\section*{The exchange-hole sum rule and its thermal modification}

\subsection*{1. Premises and conventions}

Consider identical spin-$\tfrac12$ fermions. Write $q=(\mathbf r,\sigma)$ and $\int dq=\sum_\sigma\int d^3r$. Let $\varphi_i(q)$ be a complete orthonormal set of spin orbitals, with
\begin{equation}
\{a_i,a_j^\dagger\}=\delta_{ij},\qquad \{a_i,a_j\}=0,\qquad
\psi(q)=\sum_i\varphi_i(q)\,a_i .
\end{equation}
The occupation operators are $\hat\nu_i=a_i^\dagger a_i$, the density operator is $\hat n(q)=\psi^\dagger(q)\psi(q)$, and $\hat N=\int dq\,\hat n(q)=\sum_i\hat\nu_i$. Averages are $\langle A\rangle=\mathrm{Tr}(\hat WA)$, with $\hat W$ the statistical operator.

Define the one-body density matrix, the density and the pair density:
\begin{equation}\label{eq:defs}
\begin{aligned}
\rho(q,q')&=\langle\psi^\dagger(q')\psi(q)\rangle,\qquad n(q)=\rho(q,q),\\
P(q,q')&=\langle\psi^\dagger(q)\psi^\dagger(q')\psi(q')\psi(q)\rangle .
\end{aligned}
\end{equation}
$P$ counts ordered pairs and carries no factor $\tfrac12$. Take a reference point with $n(q)>0$. Then $P(q,q')/n(q)$ is the density of the other particles at $q'$, given one at $q$. The hole is its difference from the mean density, and $I$ is the integral of the hole:
\begin{equation}\label{eq:hole}
n_{\mathrm x}(q,q')=\frac{P(q,q')}{n(q)}-n(q'),\qquad
I(q)=\int dq'\,n_{\mathrm x}(q,q').
\end{equation}

\emph{Premise on the state.} The orbitals are occupied independently:
\begin{equation}\label{eq:state}
\hat W=\prod_i\bigl[f_i\hat\nu_i+(1-f_i)(1-\hat\nu_i)\bigr],
\qquad 0\le f_i\le1,\qquad 0<\sum_if_i<\infty .
\end{equation}
For such a state $n_{\mathrm x}$ is called the exchange hole. Two cases have this form.

(a) \emph{Slater determinant.} Put $f_i=1$ for $i=1,\dots,N$ and $f_i=0$ otherwise. Then $\hat W$ is the projector on $a_1^\dagger\cdots a_N^\dagger|0\rangle$.

(b) \emph{Grand-canonical ensemble} of the non-interacting Hamiltonian $\hat H=\sum_i\epsilon_i\hat\nu_i$, at temperature $T>0$ and chemical potential $\mu$. The operator $\exp[-(\hat H-\mu\hat N)/k_BT]$ is a product of commuting factors, one per orbital. Each gives weight $1$ to the empty orbital and $e^{-(\epsilon_i-\mu)/k_BT}$ to the filled one. Normalising each factor gives \eqref{eq:state} with
\begin{equation}\label{eq:fermi}
f_i=\frac{1}{e^{(\epsilon_i-\mu)/k_BT}+1}.
\end{equation}

\subsection*{2. Factorisation of the pair density}

$\hat W$ is diagonal in the occupation-number basis, so a product of operators that changes any occupation has zero average. Hence $\langle a_i^\dagger a_j\rangle=f_i\delta_{ij}$ and
\begin{equation}\label{eq:rho}
\rho(q,q')=\sum_if_i\,\varphi_i(q)\varphi_i^*(q')=\rho^*(q',q).
\end{equation}

Next take $\langle a_i^\dagger a_j^\dagger a_ka_l\rangle$ with $i\ne j$. The occupations are restored if $(l,k)=(i,j)$ or $(k,l)=(i,j)$. Anticommutation gives, in these two cases,
\begin{equation}
a_i^\dagger a_j^\dagger a_ja_i=\hat\nu_i\hat\nu_j,\qquad
a_i^\dagger a_j^\dagger a_ia_j=-\hat\nu_i\hat\nu_j .
\end{equation}
Independence gives $\langle\hat\nu_i\hat\nu_j\rangle=f_if_j$. Therefore
\begin{equation}\label{eq:wick}
\langle a_i^\dagger a_j^\dagger a_ka_l\rangle
=f_if_j\,(\delta_{il}\delta_{jk}-\delta_{ik}\delta_{jl}).
\end{equation}
This also holds for $i=j$: the left side vanishes because $(a_i^\dagger)^2=0$, and the two terms on the right cancel.

Expand the four fields in \eqref{eq:defs} and insert \eqref{eq:wick}:
\begin{equation}
\begin{aligned}
P(q,q')&=\sum_{ijkl}\varphi_i^*(q)\varphi_j^*(q')\varphi_k(q')\varphi_l(q)\,
\langle a_i^\dagger a_j^\dagger a_ka_l\rangle\\
&=n(q)\,n(q')-\rho(q',q)\,\rho(q,q').
\end{aligned}
\end{equation}
With \eqref{eq:hole} and the Hermiticity of $\rho$,
\begin{equation}\label{eq:nx}
n_{\mathrm x}(q,q')=-\frac{|\rho(q,q')|^2}{n(q)} .
\end{equation}
Two properties follow for every set of $f_i$:
\begin{equation}\label{eq:local}
n_{\mathrm x}(q,q')\le0,\qquad n_{\mathrm x}(q,q)=-n(q).
\end{equation}
The second is equivalent to $P(q,q)=0$: the pair density vanishes for equal position and spin.

\subsection*{3. The sum rule}

Orthonormality removes the cross terms in the integral of $|\rho|^2$:
\begin{equation}\label{eq:square}
\begin{aligned}
\int dq'\,|\rho(q,q')|^2
&=\sum_{ij}f_if_j\,\varphi_i(q)\varphi_j^*(q)\int dq'\,\varphi_i^*(q')\varphi_j(q')\\
&=\sum_if_i^2\,|\varphi_i(q)|^2 .
\end{aligned}
\end{equation}
This is the diagonal element of the operator $\rho^2$. Thus
\begin{equation}\label{eq:I}
I(q)=-\frac{\sum_if_i^2|\varphi_i(q)|^2}{\sum_if_i|\varphi_i(q)|^2}
=-1+\frac{1}{n(q)}\sum_if_i(1-f_i)\,|\varphi_i(q)|^2 .
\end{equation}
Since $0\le f_i\le1$ and $n(q)>0$, it follows that $-1\le I(q)<0$.

For a determinant $f_i^2=f_i$, so the density matrix is idempotent, $\rho^2=\rho$. The last sum in \eqref{eq:I} vanishes term by term:
\begin{equation}\label{eq:sumrule}
\boxed{\;\int dq'\,n_{\mathrm x}(q,q')=-1\;}\qquad\text{(any Slater determinant).}
\end{equation}
One particle is missing around every reference point, whatever the shape of the orbitals.

Now let each orbital have a definite spin projection. Then \eqref{eq:rho} is diagonal in spin, $\rho(q,q')=\delta_{\sigma\sigma'}\rho_\sigma(\mathbf r,\mathbf r')$, and the hole vanishes for opposite spins. With $n_\sigma(\mathbf r)=\rho_\sigma(\mathbf r,\mathbf r)$, the equal-spin hole is
\begin{equation}\label{eq:spin}
n_{\mathrm x}^\sigma(\mathbf r,\mathbf r')=-\frac{|\rho_\sigma(\mathbf r,\mathbf r')|^2}{n_\sigma(\mathbf r)} .
\end{equation}
It is non-positive, equals $-n_\sigma(\mathbf r)$ at $\mathbf r'=\mathbf r$, and for a determinant integrates over $\mathbf r'$ to $-1$. For orbitals that mix the spin projections, the sum over $\sigma'$ in \eqref{eq:sumrule} must be kept.

\subsection*{4. The missing weight is a number fluctuation}

From $[\hat N,\psi]=-\psi$ follows $\hat N\psi=\psi(\hat N-1)$. Integrating $P$ in \eqref{eq:defs} over $q'$ gives
\begin{equation}
\int dq'\,P(q,q')=\langle\psi^\dagger(q)\hat N\psi(q)\rangle
=\langle\hat n(q)\hat N\rangle-n(q).
\end{equation}
Insert this in \eqref{eq:hole}:
\begin{equation}\label{eq:cov}
I(q)=-1+\frac{\langle\hat n(q)\hat N\rangle-n(q)\langle\hat N\rangle}{n(q)} .
\end{equation}
This step does not use \eqref{eq:state}. In any state of sharp particle number the covariance vanishes, so the hole defined by \eqref{eq:hole} integrates to $-1$. That includes the canonical ensemble at any temperature. The departure from $-1$ in case (b) therefore comes from the exchange of particles with the reservoir.

Average $I$ with the weight $n(q)/\langle\hat N\rangle$, using \eqref{eq:I} for the first form and \eqref{eq:cov} for the second. With $\delta\hat N=\hat N-\langle\hat N\rangle$,
\begin{equation}\label{eq:mean}
\bar I\equiv\frac{1}{\langle\hat N\rangle}\int dq\,n(q)I(q)
=-\frac{\sum_if_i^2}{\sum_if_i}
=-1+\frac{\langle\delta\hat N^2\rangle}{\langle\hat N\rangle}.
\end{equation}

\subsection*{5. The uniform grand-canonical gas}

Take plane waves $e^{i\mathbf k\cdot\mathbf r}/\sqrt V$ in a periodic box of volume $V$, with spin-independent energies $\epsilon_{\mathbf k}$. The total density is $n=2n_\sigma=(2/V)\sum_{\mathbf k}f_{\mathbf k}$. Every orbital has squared modulus $1/V$, so \eqref{eq:I} is independent of the reference point and $I=\bar I$.

Differentiating \eqref{eq:fermi} gives $k_BT\,\partial f_{\mathbf k}/\partial\mu=f_{\mathbf k}(1-f_{\mathbf k})$. Hence
\begin{equation}\label{eq:dn}
1+I=\frac{\sum_{\mathbf k}f_{\mathbf k}(1-f_{\mathbf k})}{\sum_{\mathbf k}f_{\mathbf k}}
=\frac{k_BT}{n}\left(\frac{\partial n}{\partial\mu}\right)_{T,V}.
\end{equation}
In the thermodynamic limit the pressure is $k_BT/V$ times the logarithm of the grand partition function:
\begin{equation}
p=\frac{2k_BT}{V}\sum_{\mathbf k}\ln\bigl[1+e^{(\mu-\epsilon_{\mathbf k})/k_BT}\bigr],
\qquad\left(\frac{\partial p}{\partial\mu}\right)_T=n .
\end{equation}
By the chain rule the isothermal compressibility is
\begin{equation}
\kappa_T\equiv\frac1n\left(\frac{\partial n}{\partial p}\right)_T
=\frac1{n^2}\left(\frac{\partial n}{\partial\mu}\right)_T .
\end{equation}
Substitution in \eqref{eq:dn} gives the thermal sum rule of the uniform, non-interacting, grand-canonical Fermi gas:
\begin{equation}\label{eq:thermal}
\boxed{\;\int d^3r'\,n_{\mathrm x}^\sigma(\mathbf r,\mathbf r')
=-\frac{\sum_{\mathbf k}f_{\mathbf k}^2}{\sum_{\mathbf k}f_{\mathbf k}}
=-1+nk_BT\kappa_T\;}
\end{equation}

For $\epsilon_{\mathbf k}=\hbar^2k^2/2m$ put $\eta=\mu/k_BT$ and $\lambda=(2\pi\hbar^2/mk_BT)^{1/2}$. Replacing $V^{-1}\sum_{\mathbf k}$ by $\int d^3k/(2\pi)^3$ gives
\begin{equation}
n=\frac{2}{\lambda^3}F_{1/2}(\eta),\qquad
F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{e^{t-\eta}+1}.
\end{equation}
Integration by parts shows that $F_{1/2}'=F_{-1/2}$, so \eqref{eq:dn} becomes
\begin{equation}
I=-1+\frac{F_{-1/2}(\eta)}{F_{1/2}(\eta)} .
\end{equation}

\emph{Degenerate limit}, $\eta\to\infty$. To leading order the occupation is a step, $F_j\simeq\eta^{j+1}/\Gamma(j+2)$, and $\mu$ is the Fermi energy $E_F$. Then $1+I\simeq3k_BT/2E_F$, and \eqref{eq:sumrule} is recovered as $T\to0$.

\emph{Dilute limit}, $\eta\to-\infty$. To leading order $f_{\mathbf k}=e^\eta e^{-\lambda^2k^2/4\pi}$. The Gaussian Fourier integral in \eqref{eq:rho} gives $\rho_\sigma\simeq n_\sigma e^{-\pi|\mathbf r-\mathbf r'|^2/\lambda^2}$, so
\begin{equation}
n_{\mathrm x}^\sigma\simeq-n_\sigma e^{-2\pi|\mathbf r-\mathbf r'|^2/\lambda^2},
\qquad I\simeq-\frac{n_\sigma\lambda^3}{2^{3/2}} .
\end{equation}
On heating at fixed density the hole keeps the depth $n_\sigma$ required by \eqref{eq:local}, while its volume shrinks as $\lambda^3$ and its integral tends to zero.

The hole integral $I$ of the uniform gas is plotted against $\eta$, together with the degenerate form (with $E_F\simeq\mu$) and the dilute form, each cut off where it reaches the bounds $0$ and $-1$. The full result passes smoothly from one limit to the other. It vanishes exponentially on the dilute side, but on the degenerate side it approaches the value $-1$ of a state with sharp particle number only as $1/\eta$.

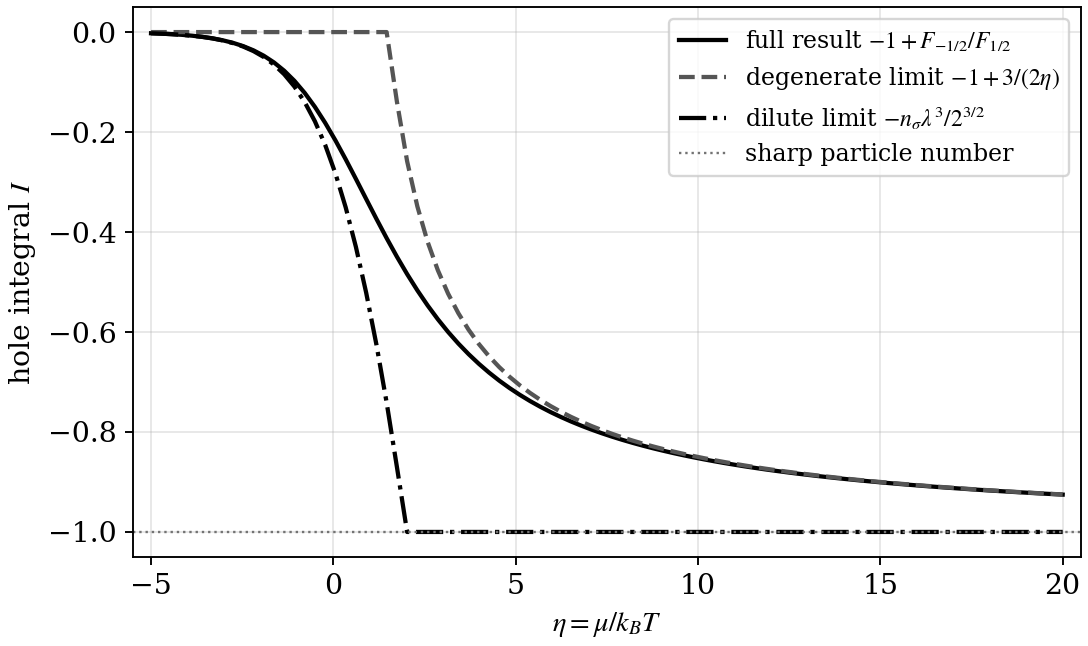

\subsection*{6. Illustration: H$_2$ in a minimal basis}

Fix the nuclei at $\mathbf R_A$ and $\mathbf R_B$, a distance $R$ apart. On each place one normalised function $\chi_{A,B}=(\zeta^3/\pi)^{1/2}e^{-\zeta r_{A,B}}$, where $r_{A,B}$ is the distance from that nucleus. The assumed model parameters are $R=1.4\,a_0$ and $\zeta=1.2\,a_0^{-1}$, with $a_0$ the Bohr radius.

Use $\xi=(r_A+r_B)/R$, $\tau=(r_A-r_B)/R$ and $w=\zeta R$. After the azimuthal integration the volume element is $(\pi R^3/4)(\xi^2-\tau^2)\,d\xi\,d\tau$, and the overlap is
\begin{equation}
S=\frac{w^3}{4}\int_1^\infty d\xi\int_{-1}^1d\tau\,(\xi^2-\tau^2)e^{-w\xi}
=e^{-w}\Bigl(1+w+\frac{w^2}{3}\Bigr)=0.675.
\end{equation}
The orthonormal even and odd orbitals are
\begin{equation}
g=\frac{\chi_A+\chi_B}{\sqrt{2(1+S)}},\qquad
u=\frac{\chi_A-\chi_B}{\sqrt{2(1-S)}} .
\end{equation}
At either nucleus $g^2=0.231\,a_0^{-3}$ and $u^2=0.560\,a_0^{-3}$.

The restricted determinant holds one electron of each spin in $g$. Then $\rho_\sigma=g(\mathbf r)g(\mathbf r')$, and \eqref{eq:spin} gives
\begin{equation}
n_{\mathrm x}^\sigma(\mathbf r,\mathbf r')=-g(\mathbf r')^2 .
\end{equation}
This hole is independent of the reference point. It cancels the whole equal-spin density, since there is no second electron of that spin. It integrates to $-1$, and by reflection symmetry $-\tfrac12$ lies on each side of the midplane, at every $R$.

For the thermal counterpart keep the nuclei and orbitals fixed. Treat the four spin orbitals as a non-interacting grand-canonical system with level spacing $\Delta=\epsilon_u-\epsilon_g$, and put $\mu$ midway between the levels. Then
\begin{equation}
f_g=\frac1{1+e^{-\Delta/2k_BT}},\qquad f_u=1-f_g,\qquad\langle\hat N\rangle=2 ,
\end{equation}
and the determinant is the limit $\Delta/k_BT\to\infty$. Equations \eqref{eq:spin} and \eqref{eq:I} become
\begin{equation}
\begin{aligned}
n_{\mathrm x}^\sigma(\mathbf r,\mathbf r')
&=-\frac{[f_g\,g(\mathbf r)g(\mathbf r')+f_u\,u(\mathbf r)u(\mathbf r')]^2}{f_g\,g(\mathbf r)^2+f_u\,u(\mathbf r)^2},\\
I(\mathbf r)&=-\frac{f_g^2\,g(\mathbf r)^2+f_u^2\,u(\mathbf r)^2}{f_g\,g(\mathbf r)^2+f_u\,u(\mathbf r)^2}.
\end{aligned}
\end{equation}
On the midplane $u=0$, so $I=-f_g$ there. From \eqref{eq:mean}, $\bar I=-(f_g^2+f_u^2)=-1+2f_gf_u$.

An assumed ratio $\Delta/k_BT=4$ gives $f_g=0.881$ and $f_u=0.119$. The model's values follow, with densities in units of $a_0^{-3}$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & determinant & grand canonical\\
\hline
$n_\sigma(\mathbf R_A)$ & $0.231$ & $0.270$\\
$n_{\mathrm x}^\sigma(\mathbf R_A,\mathbf R_A)$ & $-0.231$ & $-0.270$\\
$n_{\mathrm x}^\sigma(\mathbf R_A,\mathbf R_B)$ & $-0.231$ & $-0.069$\\
$I(\mathbf R_A)$ & $-1$ & $-0.693$\\
$I$ on the midplane & $-1$ & $-0.881$\\
$\bar I$ & $-1$ & $-0.790$\\
\hline
\end{tabular}
\end{center}

In both states the hole at the reference point cancels the equal-spin density. The thermal hole around $\mathbf R_A$ is shallower at $\mathbf R_B$ than at $\mathbf R_A$, because $u$ changes sign between the nuclei and the two terms of $\rho_\sigma$ partly cancel. Its integral depends on the reference point, and the density-weighted mean lies above $-1$ by $\langle\delta\hat N^2\rangle/\langle\hat N\rangle=2f_gf_u=0.210$.